Forces in a non-orthogonal tight-binding basis

When basis orbitals overlap, moving an atom changes both the Hamiltonian matrix H and the overlap matrix S. The band force then has two terms. One pairs the change of H with the density matrix ρ, and the other pairs the change of S with the energy-weighted density matrix W. We derive both and evaluate them for a stretched model graphene sheet.

1. Premises and conventions

(a) The basis is a finite set of orbitals attached to the atoms. H and S are Hermitian, and S is positive definite. Both are prescribed functions of the atomic positions and do not depend on the electron occupations.

(b) R is one real coordinate, such as a component of an atomic position or a bond length. H and S are analytic in R. A prime means d/dR, a dagger the conjugate transpose, and Tr the trace.

(c) The levels ε_n and their coefficient columns c_n satisfy

H c_n = ε_n S c_n,   c_m† S c_n = δ_mn,   (1)

where δ_mn is 1 for m = n and 0 otherwise.

(d) The occupation f_n includes spin and lies between 0 and 2. The electron number N = Σ_n f_n is fixed, and degenerate levels have equal occupations. A closed shell means that each f_n is 2 or 0, with a gap between the filled and the empty levels.

(e) The total energy is the band energy E_band = Σ_n f_n ε_n plus a sum of repulsive pair energies V(r), where r is the distance between two atoms. The band force along R is F = −E_band′.

Define

ρ = Σ_n f_n c_n c_n†,   W = Σ_n f_n ε_n c_n c_n†.   (2)

For any matrix A, the cyclic property of the trace gives c_n† A c_n = Tr(c_n c_n† A). Equation (1) gives c_n† H c_n = ε_n and c_n† S c_n = 1. Multiplying by f_n and summing, we obtain

E_band = Tr(ρH),   N = Tr(ρS).   (3)

2. The derivative of one level

The levels are the eigenvalues of the Hermitian matrix S^(−1/2) H S^(−1/2), which is analytic in R. By Rellich's theorem, its eigenvalues and eigenvectors can be chosen analytic in R, even through level crossings. We use that choice. Any other orthonormal choice within a degenerate level gives the same ρ and W, because the occupations there are equal.

Differentiate ε_n = c_n† H c_n with the product rule:

ε_n′ = c_n† H′ c_n + (c_n′)† H c_n + c_n† H c_n′.

Equation (1) and its conjugate transpose, c_n† H = ε_n c_n† S, turn the last two terms into overlaps:

ε_n′ = c_n† H′ c_n + ε_n [(c_n′)† S c_n + c_n† S c_n′].   (4)

The normalization c_n† S c_n = 1 holds at every R, so its derivative vanishes:

(c_n′)† S c_n + c_n† S c_n′ = −c_n† S′ c_n.   (5)

Substituting (5) into (4) removes the derivatives of the coefficients:

ε_n′ = c_n† (H′ − ε_n S′) c_n.   (6)

The S′ term is thus the energy change caused by keeping the state normalized while the overlaps change.

3. The sum over levels

In a closed shell the gap persists over a small range of R, so the occupations are constant there and E_band′ = Σ_n f_n ε_n′. Insert (6), write each term as a trace, and use the definitions (2):

E_band′ = Tr(ρH′) − Tr(WS′),

F = −Tr(ρH′) + Tr(WS′).   (7)

We call Tr(ρH′) the Hamiltonian term and −Tr(WS′) the overlap term of the energy slope. Since ρ and W do not depend on which coordinate is varied, one solution of (1) supplies the forces on all atoms. If S is independent of R, the overlap term vanishes.

Now let the occupations follow the Fermi–Dirac law at a fixed temperature T:

f_n = 2x_n,   x_n = 1/[1 + exp((ε_n − μ)/(k_B T))].

Here k_B is Boltzmann's constant, and the chemical potential μ adjusts to keep N fixed. The slope of E_band gains the term Σ_n ε_n f_n′. To account for it, introduce the electronic entropy

σ = −2k_B Σ_n [x_n ln x_n + (1 − x_n) ln(1 − x_n)].

Its derivative is ∂σ/∂f_n = k_B ln[(1 − x_n)/x_n] = (ε_n − μ)/T. Therefore

(E_band − Tσ)′ = Σ_n f_n ε_n′ + Σ_n ε_n f_n′ − Σ_n (ε_n − μ) f_n′ = Σ_n f_n ε_n′ + μN′.

Because N′ = 0,

(E_band − Tσ)′ = Tr(ρH′) − Tr(WS′).   (8)

With thermal occupations, the same two traces give the slope of the free energy E_band − Tσ.

4. Obtaining W from ρ

Multiply ρ by H from the right and use c_n† H = ε_n c_n† S:

ρH = Σ_n f_n ε_n c_n c_n† S = WS.

S is positive definite and hence invertible, so for any occupations

W = ρ H S⁻¹.   (9)

For a closed shell the inverse can be avoided. Equation (1) gives c_m† H c_n = ε_n δ_mn, so

ρHρ = Σ_m Σ_n f_m f_n c_m (c_m† H c_n) c_n† = Σ_n f_n² ε_n c_n c_n†.

When each f_n is 2 or 0, f_n² = 2f_n, and

W = (1/2) ρHρ.   (10)

The factor 1/2 comes from counting both spins in ρ. With fractional occupations this expression would weight level n by f_n²/2 instead of f_n, so (9) is then the form to use. In either case the two traces in (7) and (8) follow from ρ, H, S and the derivatives H′ and S′, without the individual eigenvectors.

5. Shifting the energy zero

Let Δ be a real constant energy, and replace H by H + ΔS. Adding ΔS c_n to both sides of the eigenvalue equation shows that c_n is unchanged and ε_n becomes ε_n + Δ. At fixed N the occupations stay the same, with μ shifting by Δ. Thus ρ is unchanged and W becomes W + Δρ. The slope becomes

Tr[ρ(H′ + ΔS′)] − Tr[(W + Δρ)S′] = Tr(ρH′) − Tr(WS′).   (11)

The force is invariant. Its two terms separately are not: the Hamiltonian term gains Δ Tr(ρS′), and the overlap term loses the same amount.

If Δ depends on R, the derivative of H + ΔS also contains Δ′S. By (3), the force then changes by −NΔ′, so invariance requires Δ′ = 0.

6. Bond tensions

Take one real orbital per atom, with constant diagonal elements of H and S. Let the off-diagonal elements depend on the distance r_ij between atoms i and j, as H_ij = h(r_ij) and S_ij = s(r_ij). All matrices are then real and symmetric, and each pair of atoms appears twice in each trace. Equation (7) becomes

E_band′ = Σ_pairs τ_ij r_ij′,   τ_ij = 2[ρ_ij dh/dr − W_ij ds/dr],   (12)

with dh/dr and ds/dr taken at r_ij. For atomic positions X_i, the gradient of r_ij with respect to X_i is (X_i − X_j)/r_ij. The band force on atom i is therefore

F_i = Σ_(j≠i) τ_ij (X_j − X_i)/r_ij.   (13)

The quantity τ_ij is a bond tension: a positive value pulls the two atoms together.

7. Numerical illustration: a stretched graphene π band

Model a graphene channel as a periodic honeycomb sheet of M × M cells. Each cell has two atoms, three bonds and two π electrons, with one orbital per atom. Stretch the sheet uniformly, so that R is the common bond length r. The on-site energy is zero at every r. Nearest neighbors are coupled by h = −t and have overlap s, with the assumed forms

t(r) = t₀ exp[−(r − r₀)/a],   s(r) = s₀ exp[−(r − r₀)/b].

Hence t′ = −t/a and s′ = −s/b.

Bloch's theorem splits H and S into 2 × 2 blocks. Each block is labeled by the phase steps θ₁ and θ₂ along the two lattice vectors, and each phase takes the values 2πm/M with m = 0, …, M − 1. This transformation is unitary and independent of r, so the traces in (7) become sums over blocks.

The three neighbors of an atom contribute the factor

g = 1 + exp(iθ₁) + exp(iθ₂) = w exp(iφ),

w² = 3 + 2 cos θ₁ + 2 cos θ₂ + 2 cos(θ₁ − θ₂),

where w = |g| is at most 3. Let G be the matrix with rows (0, g) and (g*, 0), and let I be the unit matrix. The blocks are

H = −tG,   S = I + sG.

G has eigenvalues ±w, so S is positive definite for 0 ≤ s < 1/3. The valence and conduction levels are

ε_v = −tw/(1 + sw),   ε_c = tw/(1 − sw).

For g to vanish, its three unit terms must form an equilateral triangle, which requires phases that are odd or even nonzero multiples of 2π/3. Choose M not divisible by 3, so that these phases do not occur. For t > 0 every block then has ε_v < 0 < ε_c, and the filled valence levels form a closed shell.

The normalized valence column is c_v = (1, exp(−iφ))/√[2(1 + sw)], and it obeys G c_v = w c_v. In each block,

ρ = 2 c_v c_v†,   W = ε_v ρ,   Tr(ρG) = 2w/(1 + sw).

Write ⟨…⟩ for the average over the M² blocks, and define

A₁ = ⟨w/(1 + sw)⟩,   A₂ = ⟨w²/(1 + sw)²⟩.

The band energy per cell is E = 2⟨ε_v⟩ = −2tA₁. With H′ = −t′G and S′ = s′G, equation (7) gives

dE/dr = −2t′A₁ + 2ts′A₂ = 2tA₁/a − 2tsA₂/b.   (14)

The first term is the Hamiltonian term and the second is the overlap term. Differentiating E = −2tA₁ directly gives the same result, because dA₁/ds = −A₂.

Take the assumed model parameters r₀ = 0.14 nm, t₀ = 3 eV, s₀ = 0.1, a = 0.04 nm and b = 0.05 nm, and a sheet with M = 10. At r = r₀ the averages are A₁ = 1.328 and A₂ = 2.048.

The table lists the results per cell, before and after a shift Δ = −5 eV. The shifted model has on-site energy Δ and coupling −t + Δs. By (11), its Hamiltonian term gains 2Δs′A₁ and its overlap term loses that amount.

| Quantity | Original | Shifted |
|---|---|---|
| Band energy (eV) | -7.97 | -17.97 |
| Hamiltonian term (eV/nm) | 199.2 | 225.7 |
| Overlap term (eV/nm) | -24.6 | -51.1 |
| Sum, dE/dr (eV/nm) | 174.6 | 174.6 |

A central difference of E, with r changed by ±0.0001 nm, gives 174.6 eV/nm, in agreement with both sums. Dropping the overlap term would overstate the slope by 14% with the original energy zero and by 29% with the shifted one.

The energy slope per cell and its two terms are plotted against the shift Δ, at r = r₀ and with the other parameters as above. The two terms change linearly with Δ in opposite directions, while their sum stays at 174.6 eV/nm. The Hamiltonian term alone gives the full slope only at Δ = t₀A₂/A₁ = 4.6 eV, where the overlap term passes through zero.

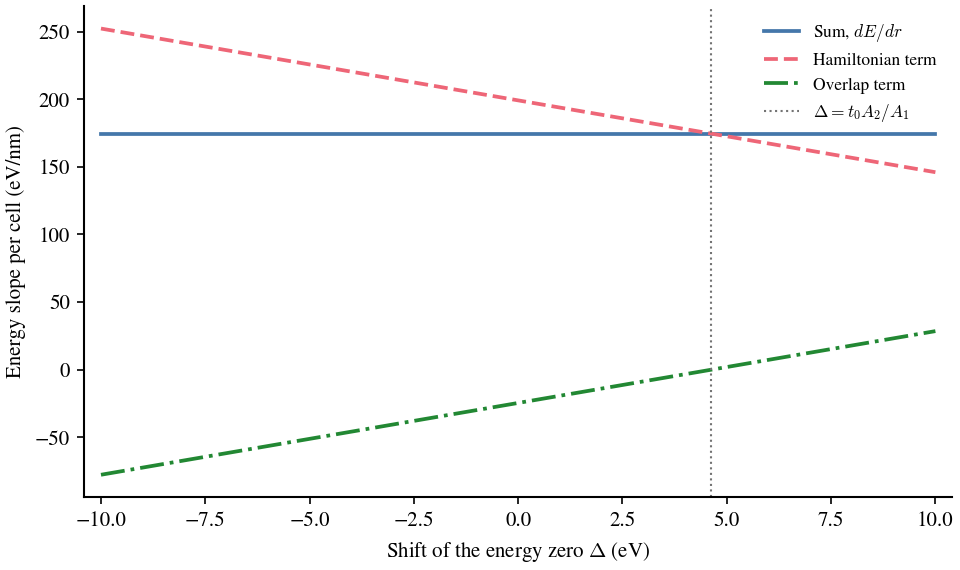

By threefold symmetry, the three bonds of a cell carry equal tension. Equation (12) then gives τ = (1/3) dE/dr = 58.2 eV/nm. The three bonds at an atom are 120° apart, so their pulls cancel in (13), while the positive tension acts to contract the sheet as a whole. Let the repulsion act between nearest neighbors alone. The total energy per cell then has slope 3(τ + dV/dr). The model sheet is therefore free of stress at r₀ when its pair repulsion has the slope dV/dr = −58.2 eV/nm.